**Student:** Two distant beryllium atoms are neutral and do not overlap. Why should their second-order Epstein–Nesbet (EN2) energy depend on my choice of orbitals, let alone on the distance?

**Lecturer:** Fix a model first. Each of $N$ atoms has a frozen spherical core carrying two positive elementary charges, a doubly occupied valence $s$ orbital and three empty real $p$ orbitals. Orbitals on different atoms do not overlap. Assume for now that all interatomic Coulomb terms vanish.

The reference $|0\rangle$ is the Hartree–Fock determinant, and $H_0$ is the diagonal of $H$ in Slater determinants, without spin adaptation:

$$E^{(2)}=-\sum_{X\neq0}\frac{|\langle X|H|0\rangle|^2}{H_{XX}-H_{00}}.$$

Single excitations drop out by Brillouin's theorem. In chemists' notation, put $J_{ij}=(ii|jj)$ and $K_{ij}=(ij|ji)$. For the double excitation $i\alpha\,j\beta\to a\alpha\,b\beta$, the Slater–Condon rules give the coupling $(ai|bj)$ and the denominator

$$\Delta+J_{ij}+J_{ab}-J_{ia}-J_{jb}-J_{ib}-J_{ja}+K_{ia}+K_{jb},\tag{1}$$

where $\Delta=2(\epsilon_p-\epsilon_s)$ is twice the orbital-energy gap. Keeping $\Delta$ alone gives second-order Møller–Plesset theory (MP2).

With atomic orbitals, symmetry leaves three excitations per atom, $s^2\to p_x^2,\ p_y^2,\ p_z^2$, each with coupling $K=K_{sp}$. The energy is additive:

$$E_{\rm loc}=-\frac{3NK^2}{\Delta+\delta},\qquad \delta=J_{ss}+J_{pp}-4\left(J_{sp}-\frac{K}{2}\right).$$

**Student:** Mixing occupied orbitals among themselves, and empty ones likewise, leaves the reference unchanged. How can the energy move?

**Lecturer:** The two-electron terms in (1) make $H_0$ a two-body operator tied to the chosen orbitals. Replace each set of equivalent atomic orbitals $\phi_m$ by $N^{-1/2}\sum_m\exp(2\pi\mathrm{i}km/N)\,\phi_m$, with $k=0,\dots,N-1$.

Here the assumption enters: each integral retains just $N$ one-atom terms of weight $1/N^2$. Every $J$ and $K$ in (1) thus falls to $1/N$ of its atomic value. The coupling is $K/N$ if total $k$ is conserved modulo $N$, and zero otherwise, which leaves $N^3$ opposite-spin determinants per $p$ direction. For equal spins, the direct and exchange couplings cancel. Hence

$$\frac{E_{\rm deloc}}{N}=-\frac{3K^2}{\Delta+\delta/N},$$

which drifts to the MP2 value $-3K^2/\Delta$ as $N$ grows.

**Student:** But that assumption looks harmless for neutral atoms.

**Lecturer:** We applied it integral by integral, and each $J$ is a repulsion between charged clouds. Drop it for Be₂ at distance $R$, keeping the leading multipole term $v=e^2/(4\pi\varepsilon_0R)$. Each delocalised orbital has half its density on each atom, so

$$J_{ij}=\frac{J_{ss}+v}{2},\qquad J_{ab}=\frac{J_{pp}+v}{2},\qquad J_{ia}=\frac{J_{sp}+v}{2}.$$

The product $sp$ carries no net charge, so the couplings and $K_{ia}$ are unchanged at this order. So is $\Delta$, because the other atom's core contributes $-2v$ to each orbital energy and its valence electrons $+2v$. The omitted dipole–dipole and charge–quadrupole terms begin at $R^{-3}$ and cannot alter a $1/R$ coefficient.

**Student:** Then surely $v$ cancels in (1) as well.

**Lecturer:** Count two repulsions and four attractions: $(2-4)v/2=-v$. With $D=\Delta+\delta/2$, the dimer energy is $E_{\rm deloc}(R)=-6K^2/(D-v)$. For $v<D$,

$$E_{\rm deloc}(R)-E_{\rm deloc}(\infty)=\frac{W_1}{1-v/D},\qquad W_1=-\frac{6K^2}{D^2}\,\frac{e^2}{4\pi\varepsilon_0R}.\tag{2}$$

The first correction, $W_1$, is an attraction falling as $1/R$.

**Student:** Could that attraction be real?

**Lecturer:** The interaction we added is $V=vQ_AQ_B$, where $Q_A$ and $Q_B$ are the net atomic charges in units of $e$. Without overlap these charges are conserved, and $V$ vanishes on every state of two neutral atoms. Their full configuration-interaction energy in this model is therefore independent of $R$. So is $E_{\rm loc}$, whose excitations keep both atoms neutral.

A delocalised opposite-spin double excitation instead places each of its two holes and two particles independently on either atom with probability $1/2$. Four variances of $1/4$ add to $\langle Q_A^2\rangle=1$, and $Q_B=-Q_A$ gives $\langle V\rangle=-v$, the shift we just found.

Weighted by their couplings, the eight determinants per direction add up to the two neutral atomic excitations. In that sum, the off-diagonal elements of $V$ cancel the diagonal ones. EN2 keeps the diagonal elements and omits the others.

**Student:** Is the artefact large enough to matter?

**Lecturer:** Take these assumed parameters for a beryllium-like atom: $\epsilon_p-\epsilon_s$ = 11 eV, $J_{ss}$ = 9 eV, $J_{pp}$ = 10 eV, $J_{sp}$ = 9 eV and $K$ = 1.5 eV. All the following numbers belong to this model.

We get $\delta$ = −14 eV and $D$ = 15 eV. At infinite separation, the dimer's second-order energy is -1.69 eV with atomic orbitals, -0.90 eV with delocalised orbitals and -0.61 eV in MP2. The size-consistency error, $E_{\rm deloc}(\infty)-E_{\rm loc}$, is 0.79 eV. At finite distance, (2) gives:

| $R$ (nm) | $v/D$ | $W_1$ (meV) | $W_1/(1-v/D)$ (meV) |
|---|---|---|---|
| 1 | 0.096 | -86.4 | -95.6 |
| 2 | 0.048 | -43.2 | -45.4 |
| 5 | 0.019 | -17.3 | -17.6 |

At 1 nm, the first correction amounts to 11 percent of the size-consistency error and has the opposite sign.

**Student:** Then I'll subtract the dimer's own energy at infinite separation.

**Lecturer:** That removes the constant error and leaves the last column as a spurious binding curve. To bring $|W_1|$ down to 1 meV, you must separate the atoms by 86 nm. With atomic orbitals, both the constant error and the $1/R$ tail are zero.

Subtracting the energy at infinite separation removes only one of the two errors, as you can see by plotting the dimer's second-order energy against $R$ for our parameters, $K$ = 1.5 eV and $D$ = 15 eV. With delocalised orbitals, the energy levels off 0.79 eV above the constant atomic-orbital value, and at shorter distances it bends down into the spurious attraction (2). The first correction $W_1$ accounts for nearly all of that bend, except at the smallest distances shown.

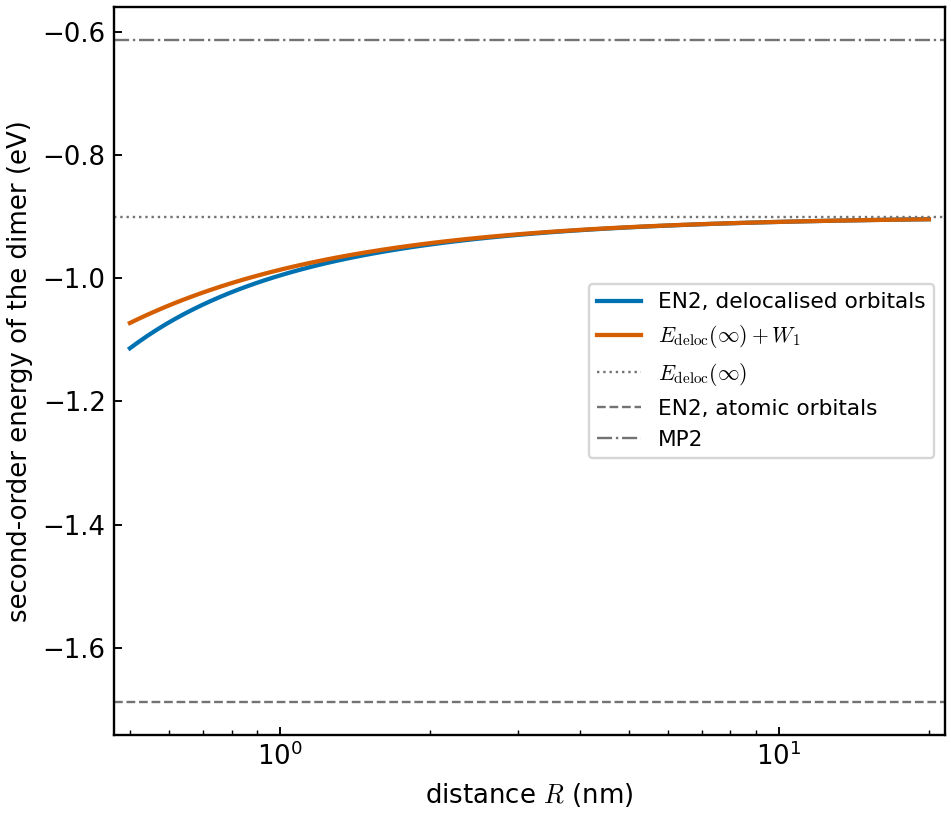

